# When does the bit line of a 16-transistor NAND ROM string fall to half the supply?

## Question

I am timing a compact microcode ROM in which each bit line discharges through a NAND string of $n=16$ transistors. For the word being read, all of them conduct. I model each transistor by an assumed linear resistance $r$ = 5000 Ω and each node between two transistors by an assumed capacitance $c$ = 0.5 fF to ground. The bit line sits at the end away from ground and has an assumed total load $C_b$ = 4 fF. The bit line and all internal nodes begin at the supply voltage $V_{DD}$.

A latch samples the bit line 450 ps after the discharge starts, and the read succeeds if the voltage is then below $V_{DD}/2$. Can I get the half-voltage time by multiplying the Elmore time of the string by 0.69? And does my read succeed?

## Answer

No to both. In your model the bit line reaches half the supply at 459 ps, after the latch has sampled it, whereas the multiplication gives the wrong value 430 ps. Your factor stands for $\ln 2$, which I keep unrounded so that rounding contributes nothing to the error. All the numbers below belong to the assumed model.

### The circuit and its Elmore time

Number the nodes from the grounded end. Node $0$ is ground, nodes $1,\dots,n-1$ are internal, and node $n$ is the bit line. Transistor $m$ joins nodes $m-1$ and $m$. Take $r$, $c$ and $C_b$ to be constant and positive, take $n\ge2$, and let the path to ground close as a step at $t=0$.

Write $u_j$ for the voltage of node $j$ divided by $V_{DD}$, and a dot for a time derivative. Kirchhoff's current law gives

$$
\begin{aligned}
rc\,\dot u_j&=u_{j-1}-2u_j+u_{j+1},\qquad j=1,\dots,n-1,\\
rC_b\,\dot u_n&=u_{n-1}-u_n,
\end{aligned}
\tag{1}
$$

with $u_0=0$ and $u_j(0)=1$ for $j\ge1$.

The Elmore discharge time is defined as the area under the normalized bit-line waveform,

$$
T_D=\int_0^\infty u_n(t)\,dt .
$$

It follows from counting charge. All the charge stored on nodes $m,\dots,n$ leaves through transistor $m$, and that charge is $V_{DD}[C_b+(n-m)c]$. Ohm's law, integrated over the whole discharge, then gives

$$
\int_0^\infty (u_m-u_{m-1})\,dt=r\,[C_b+(n-m)c].
$$

On summing over $m=1,\dots,n$, the left side telescopes to the area under $u_n$, so

$$
T_D=n\,r\,C_b+\frac{n(n-1)}{2}\,r\,c .
\tag{2}
$$

For your string the bit-line load contributes 320 ps and the internal nodes contribute 300 ps, making $T_D$ = 620 ps.

### A wrong attempt

**The following argument is wrong, and so is its conclusion.**

> **Line 1.** The bit-line waveform starts at $1$, ends at $0$ and encloses the area $T_D$ of equation (2).
>
> **Line 2.** The string therefore discharges like a single resistor and capacitor with time constant $T_D$, so that $u_n(t)=e^{-t/T_D}$.
>
> **Line 3.** Setting $u_n=1/2$ gives the half-voltage time, with no approximation, as $t_{1/2}=T_D\ln2$ = 430 ps.
>
> **Line 4.** At 450 ps the bit line is down to 0.484 of the supply. The read succeeds with 20 ps to spare.

### The symptom

Look at the first instant of the discharge. The waveform of Line 2 has the initial slope $-1/T_D$, so it says that current is already leaving the bit line at $t=0$. That current has to pass through transistor $n$. But both ends of transistor $n$ are at $V_{DD}$ at that moment, so it carries no current. The last of equations (1) says the same thing:

$$
\dot u_n(0)=\frac{u_{n-1}(0)-u_n(0)}{rC_b}=0 .
$$

You can also turn the check around and ask what the neighbouring node would have to do to make Line 2 true. Inserting the exponential into the last of equations (1) gives

$$
u_{n-1}(t)=\left(1-\frac{rC_b}{T_D}\right)e^{-t/T_D}.
$$

This node would have to start at 0.968 of the supply, which contradicts the premise that it starts at the full supply.

The mismatch goes beyond the first derivative. At $t=0$ every node has zero slope except node 1, for which $\dot u_1(0)=-1/(rc)$. Equations (1) couple nearest neighbours, so each further differentiation carries the disturbance one node up the string. Node $j$ first responds in its $j$-th derivative, and for the bit line

$$
\begin{aligned}
\frac{d^m u_n}{dt^m}\bigg|_{t=0}&=0,\qquad m=1,\dots,n-1,\\
\frac{d^n u_n}{dt^n}\bigg|_{t=0}&=-\frac{1}{(rc)^{n-1}\,rC_b}.
\end{aligned}
\tag{3}
$$

With 16 transistors the first 15 derivatives vanish. The waveform begins with a flat shoulder, while a decaying exponential is steepest at its start.

### The faulty line

**Line 2 is the faulty one.** Line 1 is correct, and Lines 3 and 4 follow correctly from Line 2. The end values and the area of a curve do not determine the time at which it crosses one half. The factor $\ln2$ belongs to the shape of a single exponential, and Line 2 assumes that shape without deriving it.

Line 2 does hold if the internal capacitances are removed. For $c=0$, equations (1) give $u_j=(j/n)\,u_n$ and hence $nrC_b\,\dot u_n=-u_n$, a circuit with one pole. Your circuit has $n$ capacitors separated by resistors, and the next section shows that it has $n$ distinct poles.

### The mended derivation

**Find the modes.** Try $u_j=\sin(j\theta)\,e^{-t/\tau}$, which satisfies $u_0=0$. Because

$$
\sin[(j-1)\theta]-2\sin j\theta+\sin[(j+1)\theta]=-4\sin^2(\theta/2)\,\sin j\theta ,
$$

the equations for the internal nodes hold if

$$
\tau=\frac{rc}{4\sin^2(\theta/2)} .
\tag{4}
$$

Define $\beta=C_b/c$, which is 8.0 here. The bit-line equation becomes

$$
4\beta\sin^2(\theta/2)\,\sin n\theta=\sin n\theta-\sin[(n-1)\theta].
$$

Its right side equals $2\sin(\theta/2)\,[\cos n\theta\,\cos(\theta/2)+\sin n\theta\,\sin(\theta/2)]$. Collecting the terms in $\sin n\theta$ gives

$$
(2\beta-1)\tan(\theta/2)\,\tan n\theta=1 .
\tag{5}
$$

Assume from here on that $\beta>1/2$. On each interval

$$
\frac{(k-1)\pi}{n}<\theta<\frac{(k-\tfrac12)\pi}{n},\qquad k=1,\dots,n,
$$

the left side of (5) rises monotonically from zero to infinity, so each interval contains one root $\theta_k$. Equation (4) turns these roots into $n$ distinct time constants $\tau_1>\tau_2>\dots>\tau_n$. Since (1) is a system of $n$ first-order equations, these modes are a complete set, and

$$
u_n(t)=\sum_{k=1}^{n}A_k\,e^{-t/\tau_k}.
\tag{6}
$$

**Fix the amplitudes.** The initial value and the vanishing derivatives in (3) supply $n$ conditions:

$$
\sum_k A_k=1,\qquad \sum_k A_k\,\tau_k^{-m}=0\quad(m=1,\dots,n-1).
$$

Together they say that $\sum_k A_k\,p(1/\tau_k)=p(0)$ for every polynomial $p$ of degree below $n$. Choosing $p(z)=\prod_{j\ne k}(1-z\tau_j)$ removes all terms of the sum but one and gives

$$
A_k=\prod_{j\ne k}\frac{1}{1-\tau_j/\tau_k}.
\tag{7}
$$

For your string the three slowest modes are these:

| $k$ | $\theta_k$ (rad) | $\tau_k$ (ps) | $A_k$ |
|---|---|---|---|
| 1 | 0.0685 | 533 | 1.183 |
| 2 | 0.229 | 47.8 | −0.243 |
| 3 | 0.412 | 14.9 | 0.0870 |

The slowest time constant is shorter than $T_D$, and its amplitude exceeds one. The faster modes alternate in sign and cancel its initial slope.

**Identify the Elmore time.** Let $f(t)=-\dot u_n(t)$. By (6) its Laplace transform is a sum of simple fractions, and by (7) that sum is the partial-fraction expansion of a product:

$$
\int_0^\infty f(t)\,e^{-st}\,dt=\sum_k\frac{A_k}{1+s\tau_k}=\prod_k\frac{1}{1+s\tau_k}.
\tag{8}
$$

Thus $f$ is the convolution of the $n$ normalized densities $e^{-t/\tau_k}/\tau_k$. It is positive for $t>0$ and has unit area, so $u_n$ falls monotonically and crosses each level once. Comparing the terms of first order in $s$ in (8), and integrating by parts, gives

$$
T_D=\int_0^\infty t\,f(t)\,dt=\sum_{k=1}^n\tau_k .
\tag{9}
$$

The Elmore time is the mean of the density $f$ and the sum of all the time constants. The half-voltage time is the median of $f$, defined by

$$
\boxed{\;\sum_{k=1}^{n}A_k\,e^{-t_{1/2}/\tau_k}=\frac12\;}
\tag{10}
$$

Solving (10) with all 16 modes gives $t_{1/2}$ = 459 ps, which is 0.740 times $T_D$.

### The sign of the error

The direction of the error follows from (8) without any numbers. Each exponential density is log-concave, meaning that its logarithm is concave. By Prékopa's theorem, convolutions and tail integrals of log-concave functions are log-concave. Hence $f$ is log-concave, and so is $u_n(t)=\int_t^\infty f\,dt'$.

Apply Jensen's inequality to the concave function $\ln u_n$ with the density $f$, whose mean is $T_D$:

$$
\ln u_n(T_D)\ \ge\ \int_0^\infty f\,\ln u_n\,dt=\int_0^1\ln u\,du=-1 .
$$

A concave function lies on or above its chords, and $\ln u_n(0)=0$. Therefore $\ln u_n(t)\ge-t/T_D$ between $0$ and $T_D$. Equality at an interior point would force $\ln u_n$ to be that straight line over the whole interval, which the zero initial slope rules out. So

$$
u_n(t)>e^{-t/T_D}\qquad\text{for }0<t<T_D .
\tag{11}
$$

The time $T_D\ln2$ lies in this interval, so the bit line is still above one half at that time. For every string that meets the premises above,

$$
t_{1/2}>T_D\ln2 .
$$

The wrong attempt therefore overstates the timing margin of the read.

Where does the bit line stand when the latch samples it? The plot compares the full sum (6) with the exponential of Line 2 for your string, with $n$ = 16, $r$ = 5000 Ω, $c$ = 0.5 fF and $C_b$ = 4 fF. The true waveform starts with a flat shoulder and stays above the exponential until just after $T_D$, so at 450 ps it is still at 0.509 of the supply, while the exponential has already fallen to 0.484.

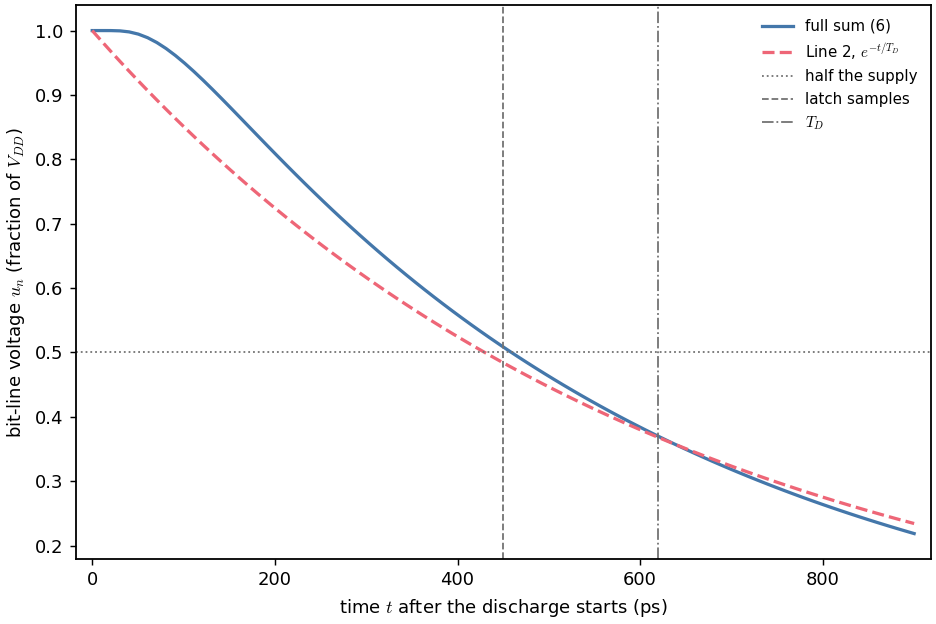

### The size of the error

The value $T_D\ln2$ is early by 29 ps, or 6.4% of the true half-voltage time. At the sampling instant the bit line stands at 0.509 of the supply, above the threshold. The claimed margin of 20 ps is in fact a miss by 9.0 ps.

The error depends on the level $\ell$ at which the line is sensed. Line 2 puts the crossing at $T_D\ln(1/\ell)$, while the mended time solves $u_n(t)=\ell$ with the full sum (6):

| Level $\ell$ | Line 2 (ps) | Full sum (ps) | Error of Line 2, relative to the full sum |
|---|---|---|---|
| 9/10 | 65.3 | 138 | 53% early |
| 1/2 | 430 | 459 | 6.4% early |
| 1/10 | 1428 | 1317 | 8.4% late |

For a latch that senses a drop of one tenth of the supply, the true delay is more than twice the estimate. The crossing in the last row comes after $T_D$, outside the range of (11), and there the error has the opposite sign. No rescaling of the single time constant can therefore repair all three rows.

To see where the missing time comes from, keep the slowest mode alone in (10):

$$
t_{1/2}\approx\tau_1\ln2+\tau_1\ln A_1 .
\tag{12}
$$

For your string this differs from the full solution by 0.018 ps. Let $\delta=T_D-\tau_1$, which by (9) is the sum of the faster time constants. Then

$$
t_{1/2}-T_D\ln2\approx\tau_1\ln A_1-\delta\ln2 .
\tag{13}
$$

The faster modes, with $\delta$ = 87.0 ps, shift the slow exponential later by $\tau_1\ln A_1$ = 89.6 ps. The wrong attempt multiplies their sum by $\ln2$ and so allows them 60.3 ps.

A larger bit-line load does not remove this shortfall. As $\beta\to\infty$ at fixed $n$, $r$ and $c$, equation (5) gives $\theta_k\to(k-1)\pi/n$. Then $\tau_1$ grows without bound while the other time constants stay finite, so their terms in (10) vanish and the error of (12) tends to zero. Expanding the logarithm of (7) shows that $\tau_1\ln A_1-\delta\to0$. The finite cosecant sum $\sum_{m=1}^{n-1}\csc^2(m\pi/2n)=2(n^2-1)/3$, used with (4), gives $\delta\to rc\,(n^2-1)/6$. Equation (13) becomes

$$
t_{1/2}-T_D\ln2\ \longrightarrow\ (1-\ln2)\,\frac{n^2-1}{6}\,rc ,
$$

which is 32.6 ps for your $n$, $r$ and $c$. The relative error of the rule tends to zero in this limit, but its absolute error tends to that constant. With your load of 4 fF, the latch has to sample later than 459 ps for the read to succeed.